# Does the asperity spring have to be linear?

The rate I am examining is the decay rate of a small waviness of wavenumber $q$ under a pad with two compliances in series:

$$
r_1=\frac{K_pV}{\dfrac1{k_a}+\dfrac{2}{E^*q}} .
$$

Here $K_p$ is the Preston coefficient, $V$ the sliding speed, $k_a$ the asperity-layer stiffness per area, and $E^*=E/(1-\nu^2)$ the plane-strain modulus of the pad. The assumption I want to drop is that $k_a$ is a constant. A layer of summits stiffens as more of them touch, so $k_a$ should follow the local pressure. I keep everything else: a half-space pad, a rigid wafer, frictionless elastic contact, a fixed mean pressure $p_0$, and Preston removal.

## Where the assumption enters

I count the wafer height $h(x,t)$ positive towards the pad. At each $x$ the asperity compression $\delta$ and the inward displacement $u$ of the bulk pad must add up to the wafer profile, apart from a rigid shift $c(t)$:

$$
\delta(x)+u(x)=h(x)+c .
$$

**Bulk part.** The line-load solution for a half-space gives the surface slope

$$
u'(x)=-\frac{2}{\pi E^*}\,\mathrm{PV}\!\!\int_{-\infty}^{\infty}\frac{p(\xi)}{x-\xi}\,d\xi .
$$

For $p=p_1\cos qx$ the integral is $p_1\sin qx\int_{-\infty}^{\infty}\frac{\sin qt}{t}\,dt=\pi p_1\sin qx$. Integrating the slope gives $u=\frac{2}{E^*q}\,p_1\cos qx$. The bulk compliance is therefore $2/(E^*q)$.

**Asperity part.** This is where the assumption sits. Setting $\delta_1=p_1/k_a$ for the oscillating part makes the whole problem linear. Then $p_1=h_1/(1/k_a+2/(E^*q))$, and $\dot h_1=-K_pVp_1$ gives $r_1$.

The two compliances are equal at $\lambda_c=\pi E^*/k_a$. For $\lambda\ll\lambda_c$ the rate tends to $K_pVk_a$, and for $\lambda\gg\lambda_c$ it tends to $\pi K_pVE^*/\lambda$.

## A layer that stiffens

I take independent, identical summits whose heights $z$ have the exponential density $e^{-z/s}/s$ over the range that makes contact. Let $\eta$ be their number per area and $f$ the force on a summit compressed by a given amount. At separation $d$ the pressure is

$$
p(d)=\eta\int_d^\infty f(z-d)\,\frac{e^{-z/s}}{s}\,dz
=e^{-d/s}\,\eta\int_0^\infty f(w)\,\frac{e^{-w/s}}{s}\,dw .
$$

The force law $f$ enters through the prefactor alone. Measuring $\delta$ from the state at mean pressure, I get

$$
p=p_0e^{\delta/s},\qquad \frac{dp}{d\delta}=\frac ps .
$$

The constant in the linear result is thus the stiffness at the mean pressure, $k_a=p_0/s$.

Now I write $p=p_0(1+\psi)$, where $\psi$ has zero mean because the load is fixed. I also define

$$
b=\frac{2p_0}{E^*q},\qquad \beta=\frac bs=\frac{2k_a}{E^*q},\qquad \theta=qx .
$$

With $h/s=\sum_n\alpha_n\cos n\theta$ and $\psi=\sum_n\psi_n\cos n\theta$, compatibility for harmonic $n\ge1$ reads

$$
\big[\ln(1+\psi)\big]_n+\frac{\beta}{n}\,\psi_n=\alpha_n ,
$$

where $[\,\cdot\,]_n$ is the coefficient of $\cos n\theta$. The factor $1/n$ appears because the bulk is stiffer for shorter waves.

## Which order comes first?

Let the starting profile be a pure cosine, $h=a\cos\theta$. Changing the sign of $a$ shifts this profile by half a wavelength, which cannot change the decay rate. The rate is therefore even in $a$, and its first correction is quadratic. To reach it I need the logarithm to third order, $\psi-\psi^2/2+\psi^3/3$.

With $\psi_1$ of first order and $\psi_2$ of second order, the projections give

$$
\Big(1+\frac\beta2\Big)\psi_2=\alpha_2+\frac{\psi_1^2}{4},
$$

$$
(1+\beta)\psi_1=\alpha_1+\frac{\psi_1\psi_2}{2}-\frac{\psi_1^3}{4}.
$$

The third harmonic is of third order and enters the $\psi_1$ equation beyond the order I keep.

**At the start**, $\alpha_2=0$ and $\psi_2=\psi_1^2/[2(2+\beta)]$. Inserting this into the second equation gives

$$
\alpha_1=(1+\beta)\,\psi_1\left[1+\frac{\psi_1^2}{4(2+\beta)}\right].
$$

The linear pressure modulation is $\psi_0=\dfrac{a/s}{1+\beta}=\dfrac{a}{s+b}$. Inverting to the same order, I find the initial decay rate of the fundamental:

$$
\boxed{\,r=r_1\left[1-\frac{\psi_0^2}{4(2+\beta)}\right]\,}
$$

So the stiffening layer slows the start of planarisation. The cubic term of the logarithm lowers $\psi_1$, and the second pressure harmonic gives back the fraction $1/(2+\beta)$ of that loss.

I can check the limit $\beta=0$ without expanding. There $p/p_0=e^{\alpha\cos\theta}/I_0(\alpha)$ with $\alpha=a/s$, so $\psi_1=2I_1(\alpha)/I_0(\alpha)=\alpha(1-\alpha^2/8+\dots)$. The boxed formula gives the same $\alpha^2/8$.

## Does the delay accumulate?

The wafer does not stay a pure cosine, because $\psi_2$ cuts a second harmonic into it. I need to follow that harmonic before I can say how much extra polishing the nonlinearity costs.

Preston's law gives $\dot\alpha_n=-\Gamma\psi_n$ with $\Gamma=K_pVk_a$. The linear rates of the first two harmonics are $r_1=\Gamma/(1+\beta)$ and $r_2=2\Gamma/(2+\beta)$. To leading order $\psi_1=\psi_0e^{-r_1t}$, and the second harmonic obeys

$$
\dot\alpha_2=-r_2\left(\alpha_2+\frac{\psi_0^2}{4}e^{-2r_1t}\right),\qquad \alpha_2(0)=0 .
$$

Its solution is

$$
\alpha_2(t)=\frac{1+\beta}{4}\,\psi_0^2\left(e^{-2r_1t}-e^{-r_2t}\right).
$$

Since $2r_1>r_2$, this is negative for $t>0$: the crests flatten and the valleys sharpen.

The fundamental then decays as

$$
-\frac{d\ln\alpha_1}{dt}=r_1\left[1+\frac{2\psi_2-\psi_1^2}{4(1+\beta)}\right].
$$

When I integrate over the whole polish, the $\psi_2$ term drops out. The reason is that $\Gamma\int_0^\infty\psi_2\,dt=\alpha_2(0)-\alpha_2(\infty)=0$. The remaining term uses $\int_0^\infty r_1\psi_1^2\,dt=\psi_0^2/2$, and the late amplitude becomes

$$
\alpha_1(t)\to\frac as\,e^{-r_1t}\left[1+\frac{\psi_0^2}{8(1+\beta)}\right].
$$

The delay is finite. It is convenient to express it as mean removed thickness $Z=K_pVp_0t$, because $K_pV$ then cancels. The linear law is $e^{-Z/(s+b)}$, so reaching the same late amplitude takes an extra removal

$$
\boxed{\,\Delta Z=(s+b)\,\frac{\psi_0^2}{8(1+\beta)}=\frac{s\,\psi_0^2}{8}=\frac{a^2s}{8(s+b)^2}\,}
$$

Again $\beta=0$ offers a check. In that limit $Y=e^{-h/s}$ grows at a rate independent of $x$, so $Y=e^{-\alpha\cos\theta}+F(t)$. The mean height falls by $s\Gamma t$, which makes $F\to e^{\Gamma t}$ at late times. The fundamental of $h/s=-\ln Y$ then tends to $2I_1(\alpha)e^{-\Gamma t}=\alpha(1+\alpha^2/8+\dots)e^{-\Gamma t}$, in agreement with the general formula.

## Glazed pad, millimetre features

I use a model pad. The conditions are a mean pressure of 0.02 MPa, a wavelength of 2 mm (a pure cosine profile), and a waviness amplitude of 200 nm. The assumed pad parameters are $E^*=$ 50 MPa and a summit decay length $s=$ 200 nm. Glazing is represented by a small $s$, which means a large $k_a$.

These inputs give:

- asperity stiffness $k_a=$ 100 MPa/mm;
- crossover wavelength $\lambda_c=$ 1.57 mm, so the features lie on the bulk-controlled side;
- bulk length $b=$ 255 nm and compliance ratio $\beta=$ 1.27;
- linear removal per e-fold of amplitude $s+b=$ 455 nm;
- pressure modulation $\psi_0=$ 0.440.

To first order the local stiffness $p/s$ swings by the fraction $\psi_0$ about its mean, that is by 44.0 %. The initial decay rate nevertheless drops by just 1.5 %. The linear response to the swing cancels by the half-wavelength symmetry, and the quadratic remainder is divided by $4(2+\beta)$.

To test the expansion at this amplitude, I solved the compatibility equation iteratively with the full logarithm and three pressure harmonics. The initial slowing comes out as 1.5 %.

The extra removal over the whole polish is $\Delta Z=$ 4.84 nm, or 1.1 % of one e-fold of removal.

Keeping the amplitude and the pad fixed and changing the wavelength, I get:

| $\lambda$ (mm) | $\beta$ | $\psi_0$ | initial slowing (%) | $\Delta Z$ (nm) |
|---|---|---|---|---|
| 1 | 0.637 | 0.611 | 3.5 | 9.33 |
| 2 | 1.27 | 0.440 | 1.5 | 4.84 |
| 4 | 2.55 | 0.282 | 0.44 | 1.99 |

Longer waves have a larger $b$. The bulk then takes up more of the profile, the pressure modulation falls, and both corrections fall with it.

## Would more glazing make it worse?

I hold $a$, $p_0$, $E^*$ and $\lambda$ fixed and vary $s$. Because $(s+b)^2\ge4sb$,

$$
\Delta Z\le\frac{a^2}{32\,b},
$$

with equality at $s=b$. That is the point $\beta=1$, or $\lambda=\lambda_c$. The nonlinearity therefore costs most removal where the two compliances are equal. A softer layer lowers the pressure modulation. A stiffer one hands the deformation to the linear bulk.

Each curve of $\Delta Z$ against $s$ has a single maximum, at $s=b$, and falls off towards both stiffer and softer layers. The curves are the quadratic-order result for wavelengths of 2 mm and 4 mm, with $a=$ 200 nm, $p_0=$ 0.02 MPa and $E^*=$ 50 MPa held fixed. For the longer wave the maximum is lower and lies at a larger $s$.

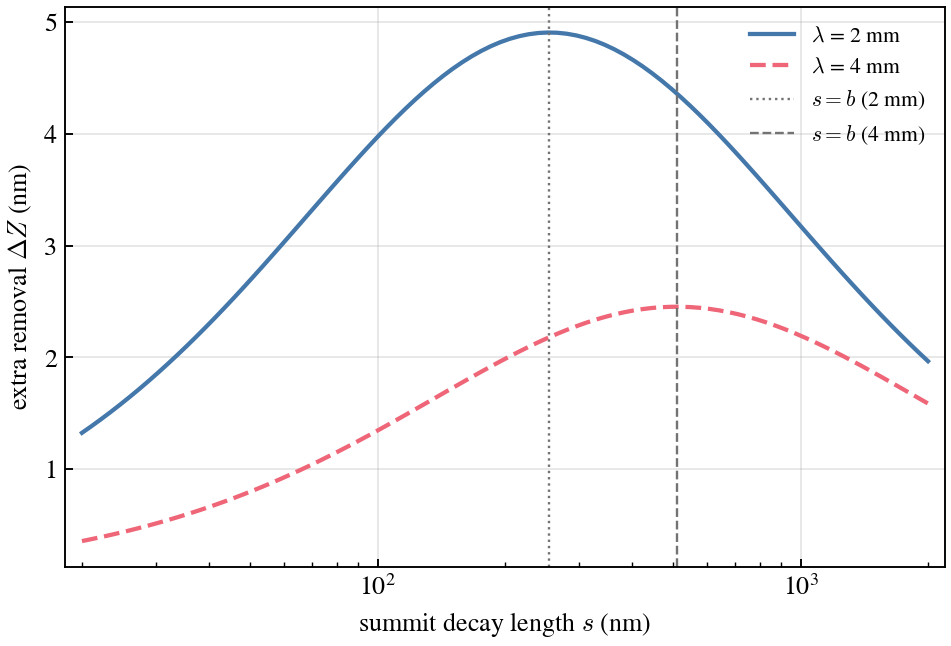

For the 2 mm features the bound is 4.91 nm. At this order in $\psi_0$, no choice of $s$ can push the extra removal above that value. The series formula with $k_a=p_0/s$ thus keeps its form for this model pad, with the initial rate lowered by the factor $1-\psi_0^2/[4(2+\beta)]$ and the total removal raised by $s\psi_0^2/8$.